# The quantum Rabi model beside a displaced oscillator

Couple one lossless boson mode to a two-level system with zero splitting, and the mode is simply a displaced oscillator. Its levels are $\varepsilon_k=k-\eta^2$, with $\eta$ the coupling over the mode frequency. The chance of finding no photons in level $k$ is Poissonian:

$$P_0=e^{-\eta^2}\frac{\eta^{2k}}{k!}.$$

The figure switches on a splitting $\Delta=1$, in units of the mode frequency, and solves one parity sector ($p=-1$) numerically. Dotted lines keep the oscillator's levels; black dots are the new ones.

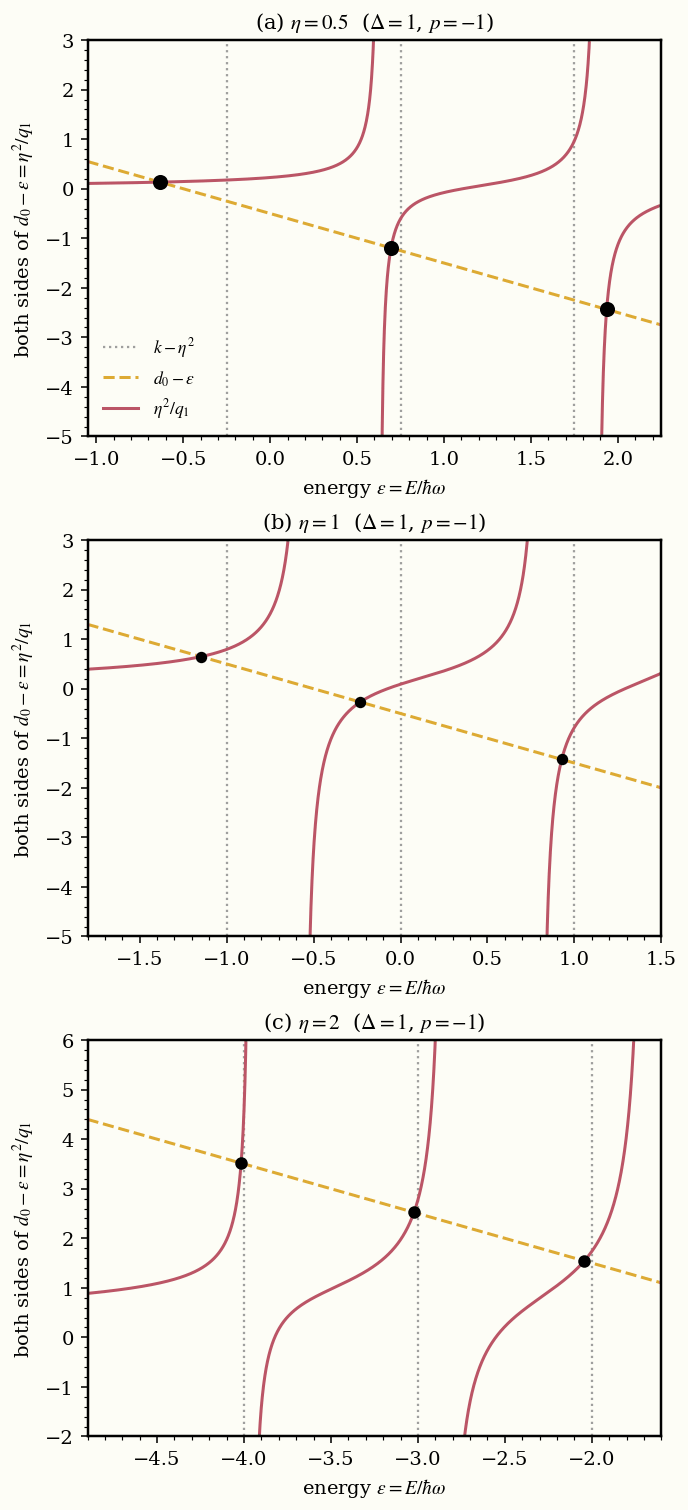

The dashed line is the zero-photon state's own energy, $d_0=-\Delta/2$, minus $\varepsilon$. The red curve $\eta^2/q_1$ contains its coupling to all states with photons. Where they cross, the red slope $s$ measures how much of the eigenstate lies in those other states, relative to the zero-photon part:

$$P_0=\frac{1}{1+s}.$$

A steep crossing therefore means a nearly absent vacuum component.

## What carries over, what changes

In the oscillator, $P_0$ changes by a factor $\eta^2/k$ from level $k-1$ to level $k$. At $\eta=2$ the first two factors are 4 and 2. Follow the dots in panel (c) from left to right and compare how steeply red passes through them; then do the same in panel (a), where the factors are 0.25 and 0.125. The Poisson ordering survives the splitting in both.

Panel (b) shows what the splitting changes. At $\eta=1$ the oscillator gives its two lowest levels the same $P_0=0.37$, hence equal slopes of 1.7. Compare the first two dots. Around the left one, red climbs from about 0.55 to 0.8 while $\varepsilon$ goes from $-1.3$ to $-1.0$. That is a slope near 0.8, so $P_0\approx0.56$. In this sector the splitting lowers the states with even photon number and raises the odd ones, which favours the vacuum component in the ground state.

## Taking the law to stronger coupling

Return to the leftmost dot in (c). Just to its right, red runs off the top and re-enters from below; the pole lies between. If this pole dominates the curve, the slope is roughly height divided by distance to the pole. The height is about $\eta^2-\tfrac12$, and the oscillator supplies $s\approx e^{\eta^2}$, so

$$\text{distance}\approx\left(\eta^2-\tfrac12\right)e^{-\eta^2}.$$

For $\eta=2$ this gives 0.064, which you can check against the panel. For $\eta=3$ it gives $1.0\times10^{-3}$; the full calculation gives $9.8\times10^{-4}$.

Now try $\eta=4$: how close must a Newton search on dashed minus red start if it is not to jump the pole? With one dominant pole, each step turns an error $e$ into about $e^2/\text{distance}$, so the search closes in if $|e|$ starts below the distance. Your estimate of that limit should land near the calculated $1.7\times10^{-6}$.